MISMATCH OF A FINFET PAIR: SOLUTION KEY

PROBLEM

Two identical FinFETs have gate length L and Nfin fins of height Hfin and width Wfin. The gate covers both sidewalls and the top of each fin, so the effective width is W = Nfin (2 Hfin + Wfin). Both devices use the same fin tracks. Their centres lie a distance D apart along the fins, with D ≥ L.

(a) Derive σ²(ΔP) = A_P²/(W L) + S_P² D² for the difference ΔP of a device parameter P, by filtering the spatial spectrum of P.
(b) Derive the same law without a spectrum.
(c) State what each derivation assumes.
(d) Evaluate the law for a model pair.

CONVENTIONS AND COMMON PREMISES

The x axis runs along the fins and the y axis across them, both in the wafer plane. The origin is the midpoint of the pair, so the device centres are at x = +D/2 and x = −D/2. Angle brackets ⟨ ⟩ denote the mean over an ensemble of pairs, and sinc u = sin u / u with sinc 0 = 1.

P1. The parameter of a device is the uniform average of a local value over its gated surface, of area W L.

P2. The local value is P0 + u + m. P0 is a constant, u is a short-range random field on the gated surface, and m(x, y) is a slowly varying random field that depends on the position in the wafer plane and not on height.

P3. Both u and m have zero mean, and they are uncorrelated with each other. The statistics of u are the same on sidewalls and tops.

ΔP is the value of the device at +D/2 minus that of the device at −D/2. P0 cancels, which leaves ΔP = ΔU + ΔM, the contributions of u and m. Since ⟨ΔU ΔM⟩ = 0 and both means vanish,

σ²(ΔP) = ⟨ΔU²⟩ + ⟨ΔM²⟩.

Each derivation has to supply these two terms.

(a) FIRST DERIVATION: THE GEOMETRY FILTER

Step 1. Unroll the gated surface.

Let s be the length measured around the gated perimeter of a fin: up one sidewall, across the top, down the other sidewall. One fin contributes a strip of width 2 Hfin + Wfin. Lay the Nfin strips side by side. They form a rectangle of length L along x and width W along s. The second device gives the same rectangle, displaced by D along x.

Take u to be white on this surface:

⟨u(x, s) u(x′, s′)⟩ = Γ δ(x − x′) δ(s − s′).

Distinct points are uncorrelated, so joining strips from different fins neither adds nor removes a correlation. The field on the joined rectangle is therefore white with the same Γ.

The spectral density S(kx, ks) is defined by

⟨u(x, s) u(x′, s′)⟩ = ∫∫ S(kx, ks) exp[i kx (x − x′) + i ks (s − s′)] dkx dks/(2π)²,

with both integrals from −∞ to ∞. For the white field S = Γ.

Step 2. Find the filter.

ΔU is the integral of u times a weight that equals +1/(W L) on the first rectangle, −1/(W L) on the second and 0 elsewhere. Take s from −W/2 to W/2. The Fourier integral of the weight with exp(i kx x + i ks s) factorises. A single interval of length L centred at x0 gives

(1/L) ∫ exp(i kx x) dx = exp(i kx x0) sinc(kx L/2).

Subtracting the result for x0 = −D/2 from that for x0 = +D/2 produces exp(i kx D/2) − exp(−i kx D/2) = 2i sin(kx D/2). Hence

G(kx, ks) = 2i sin(kx D/2) sinc(kx L/2) sinc(ks W/2).

Inserting the spectral form of the covariance into ⟨ΔU²⟩ gives one factor G and one factor G*:

⟨ΔU²⟩ = ∫∫ S |G|² dkx dks/(2π)².

Step 3. Pass the white spectrum through the filter.

With S = Γ the double integral is a product, ⟨ΔU²⟩ = Γ Ix Is, where

Is = ∫ sinc²(ks W/2) dks/(2π),
Ix = ∫ 4 sin²(kx D/2) sinc²(kx L/2) dkx/(2π).

Both follow from one transform pair. Let Λ(x) = (L − |x|)/L² for |x| ≤ L, and Λ(x) = 0 otherwise. Its Fourier integral is

2 ∫ from 0 to L of [(L − x)/L²] cos(k x) dx = 2 (1 − cos kL)/(k² L²) = sinc²(kL/2).

Λ is continuous and its transform is integrable, so the inversion theorem holds at every point:

∫ sinc²(kL/2) cos(k x) dk/(2π) = Λ(x).

At x = 0 the right side is 1/L. The same formula with W in place of L gives Is = 1/W.

For Ix use 4 sin²(kx D/2) = 2 − 2 cos(kx D). Then

Ix = 2Λ(0) − 2Λ(D) = 2/L − 2Λ(D).

Λ(D) vanishes for D ≥ L, which leaves Ix = 2/L. Therefore

⟨ΔU²⟩ = 2Γ/(W L) = A_P²/(W L), with A_P² = 2Γ.

The factor 2 counts the two devices: A_P refers to the difference of a pair, and the variance contributed by u to one device is half as large.

Step 4. Build the filter for the slow field.

The slow field is a function of wafer position, so its filter contains the actual positions of the gated surfaces in y. Let Φ(ky) be the average of exp(i ky y) over the gated perimeter of all fins, with y = 0 at the centre of the fin array. For fins at a uniform pitch t,

Φ(ky) = {[2 Hfin cos(ky Wfin/2) + Wfin sinc(ky Wfin/2)]/(2 Hfin + Wfin)} × {sin(Nfin ky t/2)/[Nfin sin(ky t/2)]}.

The first brace is the average over one fin: two sidewalls at y = ±Wfin/2 from the fin centre, and the top between them. The second is the average of the phase factors of the Nfin fin centres. Where its denominator vanishes, it takes its limiting value. The filter is

Gm(kx, ky) = 2i sin(kx D/2) sinc(kx L/2) Φ(ky).

Let m be stationary with spectral density Sm(kx, ky), defined with the same factor 1/(2π)². Then

⟨ΔM²⟩ = ∫∫ Sm |Gm|² dkx dky/(2π)².

Step 5. Take the long-wavelength limit.

Let Sm vanish unless |kx| ≤ κ and |ky| ≤ κ. Let B = (Nfin − 1) t + Wfin be the full extent of the fin array in y.

An upper bound follows from |sin v| ≤ |v|, |sinc v| ≤ 1 and |Φ| ≤ 1:

|Gm|² ≤ kx² D².

For a lower bound, sin² v = (1 − cos 2v)/2 and cos z ≤ 1 − z²/2 + z⁴/24 give sinc² v ≥ 1 − v²/3. This applies to the factors with v = kx D/2 and v = kx L/2. By symmetry Φ is the average of cos(ky y) with |y| ≤ B/2, so Φ ≥ 1 − κ² B²/8 and Φ² ≥ 1 − κ² B²/4. Multiplying the three bounds,

|Gm|² ≥ kx² D² (1 − ε), with ε = κ² (D²/12 + L²/12 + B²/4).

Define

S_P² = ∫∫ kx² Sm dkx dky/(2π)² = ⟨(∂m/∂x)²⟩.

The second equality comes from differentiating the spectral form of the covariance once with respect to each of its two positions and then setting them equal. Integration of the two bounds yields

(1 − ε) S_P² D² ≤ ⟨ΔM²⟩ ≤ S_P² D².

As κ times each of D, L and B tends to zero, ε → 0 and ⟨ΔM²⟩/(S_P² D²) → 1. To leading order,

σ²(ΔP) = A_P²/(W L) + S_P² D², with W = Nfin (2 Hfin + Wfin).

(b) SECOND DERIVATION: COUNTING CELLS AND EXPANDING A SURFACE

This derivation stays in real space and uses no result of part (a).

Step 1. Short-range part.

Divide the gated surface of each device into n equal cells of area α, so that n α = W L. Let u have one value in each cell. The values are uncorrelated between cells, with zero mean and variance β. For D ≥ L the devices have no gated area in common and hence no common cell. With u_j the cell values of one device and u′_j those of the other,

ΔU = (1/n) Σ u_j − (1/n) Σ u′_j.

Square this and take the mean. Every product of different cells averages to zero. The 2n squares remain, each with weight 1/n²:

⟨ΔU²⟩ = 2nβ/n² = 2β/n = 2βα/(W L).

So A_P² = 2βα. The fin geometry enters through the number of cells: n = Nfin (2 Hfin + Wfin) L/α.

Step 2. Slow part.

Over the region that contains the pair, let m be a quadratic surface with random coefficients:

m(x, y) = c + g x + h y + q1 x²/2 + q2 x y + q3 y²/2.

Average it over the gated surface of the device centred at x = ±D/2. The positions x and y range independently over this surface, so averages of products factorise. The fin array is symmetric about y = 0. The averages needed are

average of x = ±D/2,
average of x² = D²/4 + L²/12,
average of y = 0,
average of y² = Y², the same for both devices.

The device averages are therefore

M± = c ± g D/2 + (q1/2)(D²/4 + L²/12) + (q3/2) Y².

The h term and the q2 term vanish because the average of y is zero. The c, q1 and q3 terms are equal in the two devices and cancel in the difference:

ΔM = M+ − M− = g D.

The coefficient g is the slope ∂m/∂x at the midpoint of the pair. With S_P² = ⟨g²⟩,

⟨ΔM²⟩ = S_P² D².

Step 3. Sum.

Adding the two terms gives

σ²(ΔP) = 2βα/(W L) + ⟨g²⟩ D² = A_P²/(W L) + S_P² D².

Step 4. Match the constants of the two derivations.

Integrate u over a surface of area A made of whole cells. The white field of part (a) gives this integral the variance Γ A. The cells give (A/α) β α² = β α A. The two descriptions agree when Γ = βα, and then 2Γ = 2βα is the same A_P². In both derivations S_P² is the mean square slope of the slow field along the line joining the devices.

(c) WHAT EACH DERIVATION ASSUMES

Both use P1 to P3, two identical devices on the same fin tracks, and D ≥ L. Neither uses a Gaussian distribution, since only means and second moments appear.

The first derivation assumes in addition:
– u is stationary on the unrolled surface, with a spectral density that is constant at all wavenumbers;
– m is stationary in the wafer plane, and its spectrum is confined to |kx|, |ky| ≤ κ;
– κD, κL and κB are small, so that the distance term holds to leading order with the relative error bounded by ε.

The second derivation assumes in addition:
– u is constant within equal cells, which fill each device completely and are mutually uncorrelated;
– m is at most quadratic in x and y over the region of the pair;
– ⟨g²⟩ is the same at the midpoint of every pair to which one value of S_P is applied.

The assumptions about m differ in kind. A random plane m = c + g x, with c and g uncorrelated and of zero mean, has the variance ⟨c²⟩ + ⟨g²⟩ x². This depends on x unless ⟨g²⟩ = 0, so the plane is not stationary. The second derivation covers it and the first does not. Conversely, a stationary sinusoid of long wavelength has terms of third and higher order in x. The first derivation covers it to leading order, while the quadratic surface of the second leaves those terms out.

(d) NUMERICAL EVALUATION

The pair has Nfin = 4, Hfin = 50 nm, Wfin = 8 nm, pitch t = 30 nm, L = 20 nm and D = 2 mm. P is the threshold voltage. The model parameters are assumed: A_P = 1.5 mV µm, S_P = 2 mV/mm, and a shortest wavelength 2π/κ = 100 mm in the slow field.

Effective width: W = Nfin (2 Hfin + Wfin) = 432 nm.
Gated area: W L = 0.00864 µm².
Short-range term: A_P/√(W L) = 16.1 mV.
Distance term: S_P D = 4.00 mV.

The terms add as squares:

σ(ΔP) = √[A_P²/(W L) + S_P² D²] = 16.6 mV.

Check of the long-wavelength limit: the bound of part (a) is ε = 0.00132. The variance in the distance term is thus overestimated by at most this fraction of S_P² D².

Check by counting: take assumed square cells of side 2 nm. Each device has n = W L/α = 2160 cells. The relation A_P² = 2βα requires a standard deviation √β = 530 mV per cell. Then √(2β/n) = 16.1 mV, in agreement with the short-range term.

The two terms are equal at the distance

D_eq = A_P/(S_P √(W L)) = 8.07 mm.

Here ε is 0.0214. For the model pair D is smaller than D_eq, so the short-range term is the larger one. Using four times as many fins at fixed L, Hfin and Wfin multiplies W by four. This halves the short-range term, leaves S_P D unchanged, and therefore halves D_eq.

The total σ(ΔP) is compared with its short-range and distance terms as D varies, with W L = 0.00864 µm², A_P = 1.5 mV µm and S_P = 2 mV/mm held fixed. At small D the total stays close to the constant short-range term, and beyond D_eq it approaches the rising distance term. Where the two terms cross, at D_eq, the total is √2 times either one.

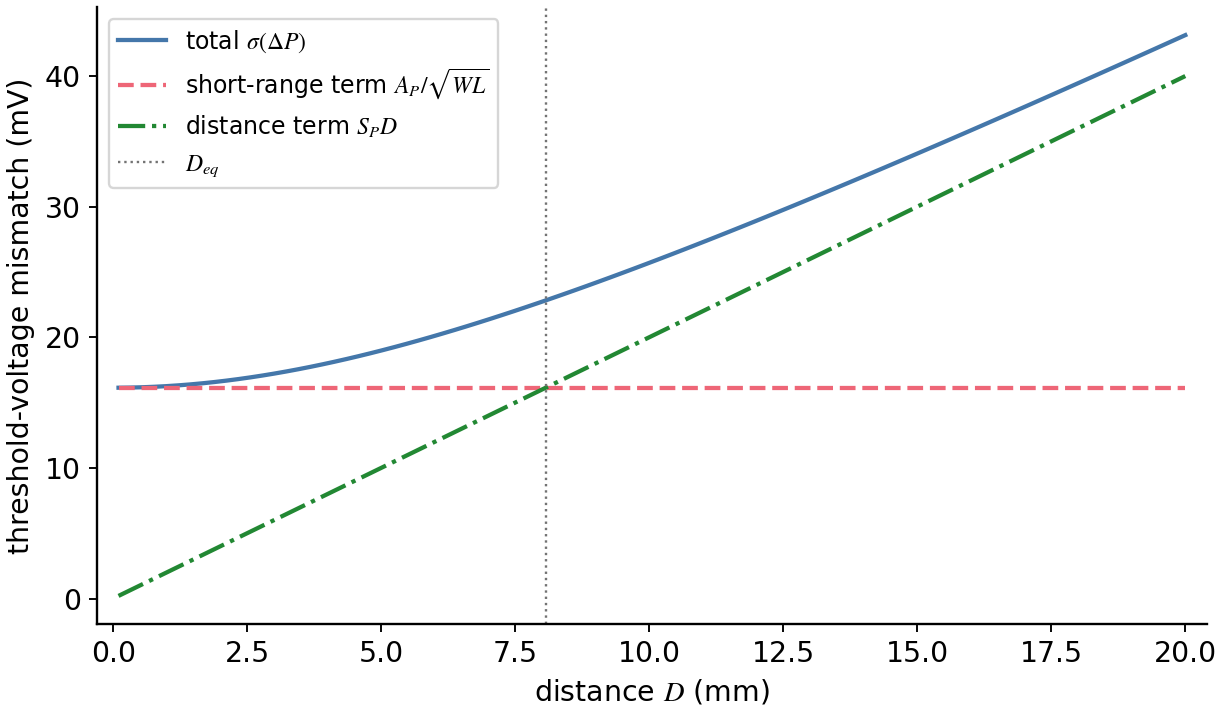

